Lecturer: An amorphous film held at constant temperature crystallises when nuclei form in it and grow at the expense of the amorphous material. We want the crystalline fraction X as a function of the annealing time t, and we shall derive it from four premises.

The first fixes the geometry. The film has a uniform thickness b and no lateral edges. Each grain extends through the whole thickness from its birth, with walls perpendicular to the film. The crystalline fraction of the volume then equals the crystalline fraction of the area, and the problem is two-dimensional.

The second is incubation. The film is wholly amorphous at t = 0, and no nucleus forms before a time t₀.

The third is steady, random nucleation. After t₀, a small amorphous element of area dA acquires a nucleus during a short time dt with probability I dA dt, independently of what happens in other elements. The rate I is the same at all places and times.

The fourth is steady growth. A grain starts with zero radius, and its front advances into amorphous material at a speed v that is the same for all grains, directions and times. In other words, during dt every amorphous point within v dt of a crystal joins that crystal. Where two grains meet, their common boundary stays fixed.

Student: You have put the incubation time in by hand. What in these premises determines it?

Lecturer: It is a parameter, as are I and v, and we are deriving X for given values of the three. Up to t₀ we have X = 0. For later times I shall write u = t − t₀ for the time since nucleation began.

Student: Then I can finish in two lines. A grain born at time t′ is a disc of radius v(t − t′) at time t. In the interval dt′ there are I dt′ births per unit area. Adding up the areas of the discs gives

m = ∫ from t₀ to t of I πv²(t − t′)² dt′ = πIv²u³/3.   (1)

Why is that not the crystalline fraction?

Lecturer: Your m grows without bound, whereas a fraction cannot exceed 1. You have let the discs run through one another, so that overlapping areas are counted more than once. You have also let nuclei appear at the rate I everywhere, including places that have already crystallised. Call m the extended fraction. We shall need it, but we must find how it is related to X.

Student: The second fault is easy to repair. I multiply the birth rate by the amorphous fraction, and I am left with the real nuclei.

Lecturer: That counts the real nuclei correctly, and we shall use it to find the number of grains. But the real nuclei are not independent of one another, because each one prevents later births in the area it has covered. To calculate the overlaps I want independent events.

So imagine candidate events scattered over the entire plane after t₀, with probability I dA dt in each element, independently, whatever the state of the film there. This is a Poisson process in position and time. A candidate that falls on amorphous material becomes a real nucleus. A candidate that falls on crystal does nothing, and we call it a phantom. The amorphous material then receives nuclei just as the third premise demands. To every candidate, real or phantom, I attach a free disc, centred on its position and of radius v(t − t′), which grows without regard to the others.

Student: I object to giving the phantoms discs. They are not grains, so their discs must add area that does not exist.

Lecturer: Let us see where such a disc lies. Suppose a phantom appears at the point B at time t₂. The crystal it falls on grew from a real nucleus, born at some point C at an earlier time t₁. That crystal travelled from C to B at speed v along a path no shorter than the straight line, so the distance CB satisfies

CB ≤ v(t₂ − t₁).

Now take any point P in the phantom's free disc at time t, so that BP ≤ v(t − t₂). The triangle inequality gives

CP ≤ CB + BP ≤ v(t₂ − t₁) + v(t − t₂) = v(t − t₁).   (2)

Hence P lies in the free disc of the real nucleus as well. The phantom's disc stays inside a real nucleus's disc, and adding it leaves the union of the discs unchanged. The times combine in (2) because both discs have the same speed v, which is the fourth premise.

Student: That disposes of the phantoms, but real grains are not free discs either. A grain can be blocked by a neighbour before it reaches P. Its free disc would then cover P although the grain itself does not arrive.

Lecturer: We are asking whether P is crystalline, and it does not matter which grain holds it. I claim that the crystalline region equals the union of the free discs, and the claim has two directions.

Suppose first that P is crystalline at time t. Some grain has reached it from a real nucleus born at t′, along a path of length at most v(t − t′). The straight distance is no longer than that path, so P lies in the free disc of that nucleus.

Suppose conversely that P lies in the free disc of a candidate born at C at time t′. From t′ onwards C is crystalline, either because a nucleus formed there or because it was crystalline already. Draw the straight segment from C to P, and follow the crystalline point on it that is nearest to P. As long as P is amorphous, the part of the segment ahead of that point is amorphous too, so nothing blocks the advance. By the fourth premise the point moves towards P at a speed of at least v. It therefore arrives no later than t′ + CP/v, which is no later than t. If a neighbour cuts across the segment, the neighbour carries on the advance.

Student: So P is amorphous when no free disc covers it, and crystalline otherwise. But I still have to deal with overlaps of two discs, three discs and so on.

Lecturer: You can avoid them by holding P fixed and asking which candidates could cover it. One born at t′ covers P at time t if it lies within a distance v(t − t′) of P. In a space with the two coordinates of the film and time as a third axis, these positions fill a cone. Its base is a circle of radius vu at time t₀, and its apex is at P at time t. Its volume, an area multiplied by a time, is

Ω = ∫ from t₀ to t of πv²(t − t′)² dt′ = πv²u³/3.   (3)

The mean number of candidates in the cone is IΩ, which is your m. So the extended fraction is the mean number of free discs that cover a given point. The point is amorphous when that number happens to be zero.

Divide the cone into M small cells of equal volume Ω/M. For large M, each holds a candidate with probability m/M and is empty with probability 1 − m/M. The cells are independent, so the probability that all of them are empty is the product of M such factors. Its logarithm is

M ln(1 − m/M) = −m − m²/(2M) − …,

which tends to −m as M grows. Therefore

probability that P is amorphous = limit of (1 − m/M)^M = exp(−m).   (4)

Multiplying the probabilities required independence, and we obtained that by keeping the phantoms.

Student: That is a probability for one point, taken over many imagined films. I asked for a fraction of the area of one film.

Lecturer: Take a window of area A in the film. Let χ(P) be 1 where the film is crystalline and 0 where it is amorphous. The crystalline fraction of the window is the integral of χ over the window, divided by A. By (4) the mean of χ is 1 − exp(−m) at every point, so the mean of the window's fraction has the same value. With (1), this is the Avrami law for the film:

X = 1 − exp[−πIv²(t − t₀)³/3]   for t ≥ t₀.   (5)

The exponent is a pure number, since I is per area and per time, v² is an area per time squared, and the last factor is a time cubed.

Student: You have still given me a mean. Why should a single film follow it?

Lecturer: Because we can bound the scatter. The variance σ² of the window's fraction is the covariance of χ at two points, integrated over both points and divided by A². If the points are more than 2vu apart, their cones do not overlap, so they are independent and the covariance vanishes. For closer points, the Cauchy–Schwarz inequality bounds the covariance by the variance of χ, which is X(1 − X) and so at most 1/4. The first point ranges over the area A, and the second contributes over an area of at most π(2vu)². Thus

σ² ≤ (1/A²) × A × 4πv²u² × (1/4) = πv²u²/A.   (6)

At any fixed time the scatter goes to zero as the window grows, and the fraction in one large film converges to (5).

Student: The crystal actually grows at its fronts, and they have disappeared from your argument. Can you get the same law by following them?

Lecturer: Yes. Let L be the mean length of front between crystal and amorphous material per unit area of film. The free circles have a total length per unit area of

∫ from t₀ to t of I 2πv(t − t′) dt′ = πIvu².

A point on one of these circles belongs to the real front if no other disc covers it. The other candidates are independent of the one that produced the circle, so that probability is the amorphous fraction 1 − X. Hence L = πIvu²(1 − X). In a time dt the front sweeps out the area Lv dt per unit area, which gives

dX/dt = πIv²u²(1 − X) = (1 − X) dm/dt.   (7)

Divide by 1 − X and integrate from t₀, where X and m both vanish. The result is −ln(1 − X) = m, which is (5) again. Equation (7) also shows what becomes of your first attempt: X/m tends to 1 as u tends to zero, and later each increment of m is reduced by the factor 1 − X.

Student: There are three parameters in (5). How much of the shape of the curve do they control?

Lecturer: They shift it and stretch it along the time axis. Define the characteristic time

τ = [3/(πIv²)]^(1/3).   (8)

With z = u/τ, the law becomes X = 1 − exp(−z³), with no parameter left. Solving for the time at which a chosen fraction X is reached gives

t(X) = t₀ + τ[−ln(1 − X)]^(1/3).   (9)

Half the film has crystallised at z = (ln 2)^(1/3) = 0.885. The rate is dX/dt = (3/τ)z² exp(−z³). Its derivative is proportional to 2z − 3z⁴, so the rate is greatest at z³ = 2/3, where X = 1 − exp(−2/3) = 0.487. The curve is therefore S-shaped: the total front lengthens up to that point and shortens after it.

Student: The third power bothers me. It looks like growth in three dimensions, and you assumed two.

Lecturer: Two powers of u come from the area of a disc, and the third comes from the integration over birth times. If instead a fixed number n of nuclei per unit area were placed at random at t₀, with none added later, the mean number covering a point would be πnv²u² and the power would be 2. For our premises, taking logarithms twice in (5) gives

ln[−ln(1 − X)] = 3 ln(t − t₀) − 3 ln τ.   (10)

This is a straight line of slope 3 against ln(t − t₀). The origin of time matters here. Against ln t, the same expression has the local slope 3t/(t − t₀), which exceeds 3 whenever t₀ is positive.

Student: Then the curve cannot tell me whether nucleation has slowed down or growth has. It contains I and v in the single combination Iv².

Lecturer: Correct, and the number of grains supplies a second combination. Here we use your count of real nuclei. A candidate is real if it falls on amorphous material. That depends on earlier candidates, of which it is independent, so it happens with probability 1 − X. Each real nucleus makes one grain, and the grain boundaries stay fixed. The final number of grains per unit area is therefore

N = ∫ from t₀ to ∞ of I(1 − X) dt = Iτ ∫ from 0 to ∞ of exp(−z³) dz.

The substitution y = z³ turns the last integral into one third of the integral of y^(−2/3) exp(−y) from 0 to ∞. By the definition of the gamma function this is Γ(1/3)/3 = Γ(4/3). Inserting (8),

N = Γ(4/3) Iτ = Γ(4/3)(3/π)^(1/3)(I/v)^(2/3) = 0.879 (I/v)^(2/3).   (11)

The grains finally fill the plane, so their mean area is 1/N. I define the grain size D as the diameter of a circle with that area:

D = 2/√(πN) = 1.20 (v/I)^(1/3) = 1.22 vτ.   (12)

If τ is known from the curve and N from a count of grains, (11) gives I = N/[Γ(4/3)τ], and (8) then gives v = √[3/(πIτ³)]. Lowering I or lowering v both lengthen τ, but the first makes the grains larger and the second makes them smaller. In particular, dividing I by a factor f at fixed v multiplies both τ and D by f^(1/3).

Student: I still distrust the first premise. If a nucleus starts as a point somewhere in the thickness, it has to grow as a sphere before it can span the film. What does that do to (5)?

Lecturer: We can bound the change. Keep the same candidates, at the rate I per unit area of film, but give each a depth and let it grow at speed v in all three directions. The straight segment between two points of the film lies inside the film, so our argument about blocking still holds. A point crystallises at the earliest of the arrival times from all the candidates.

If a candidate is at a lateral distance r from the point, the distance in three dimensions lies between r and √(r² + b²), and the latter is at most r + b. Each arrival is therefore delayed, relative to the disc model, by between 0 and b/v, and the same is true of the earliest arrival. The crystalline volume fraction Xₛ for spherical growth thus obeys

X(t − b/v) ≤ Xₛ(t) ≤ X(t),   (13)

where X is the function (5), taken as zero before t₀. The time needed to reach any given fraction exceeds (9) by at most b/v. Equation (5) itself holds under the four premises: through-film grains in a film without edges, a sharp start at t₀, independent nucleation at a constant rate, and a common constant growth speed from zero radius.

Student: Then apply it to amorphous silicon that has been implanted with Si ions to lower its nucleation rate. How much larger are the grains, and how much longer must I anneal?

Lecturer: We compare two model films, and all their parameters are assumed values, so the results belong to the model. Both have a thickness b = 50 nm, a growth speed v = 0.1 nm/s and an incubation time t₀ = 7200 s, which is 2.0 h. The reference film has I = 10000 cm⁻² s⁻¹. We represent the implantation by a single change, a lower rate I = 100 cm⁻² s⁻¹, so that f = 100.

For the reference film, (8) gives τ = 2.74 h. By (9) it is half crystalline at t = 4.42 h and reaches X = 0.99 at t = 6.55 h. Equations (11) and (12) give N = 0.879 grains per μm² and D = 1.20 μm.

For the implanted film, τ = 12.7 h. It is half crystalline at t = 13.2 h and reaches X = 0.99 at t = 23.1 h. It ends with N = 0.0408 grains per μm² and D = 5.59 μm.

Student: Do those times survive my two objections, the finite thickness and the scatter in a single film?

Lecturer: By (13), starting the grains as points would add at most b/v = 0.139 h, which is 1.0 % of the implanted film's time to half crystallisation. At that time, (6) limits the standard deviation of the crystalline fraction in a window of 1 mm² to 0.0072.

Student: And if I give the implanted film the anneal that was enough for the reference film?

Lecturer: At equal times its exponent is smaller by the factor f. When the reference film reaches X = 0.99, the implanted film has therefore reached X = 0.0450. To bring it to the same fraction you must multiply the time after incubation by f^(1/3) = 4.64, and its final grain size is larger by that same factor, 5.59 μm against 1.20 μm.

Compared with the reference film, the implanted film follows the same S-shaped curve, stretched in time from t₀ onwards by the factor 4.64. I have plotted (5) for I = 10000 and 100 cm⁻² s⁻¹, with v = 0.1 nm/s and t₀ = 2.0 h in both films. At the line marking t = 6.55 h, you see that the reference film is almost wholly crystalline while the implanted film has barely begun to crystallise.

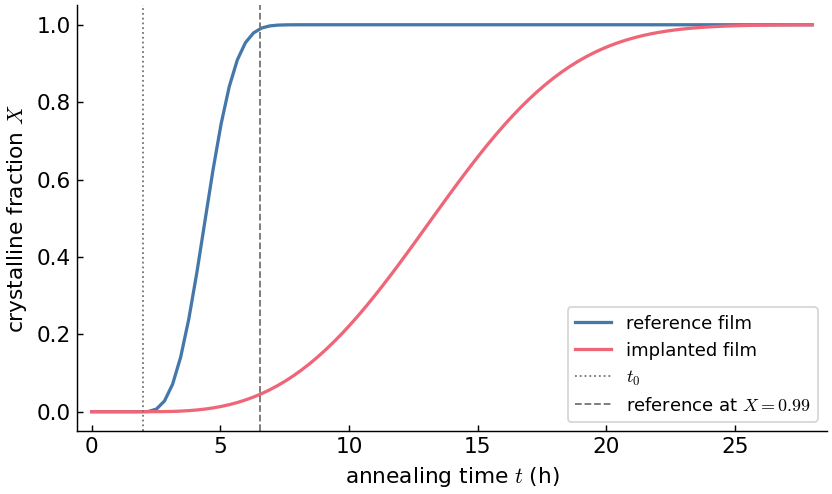

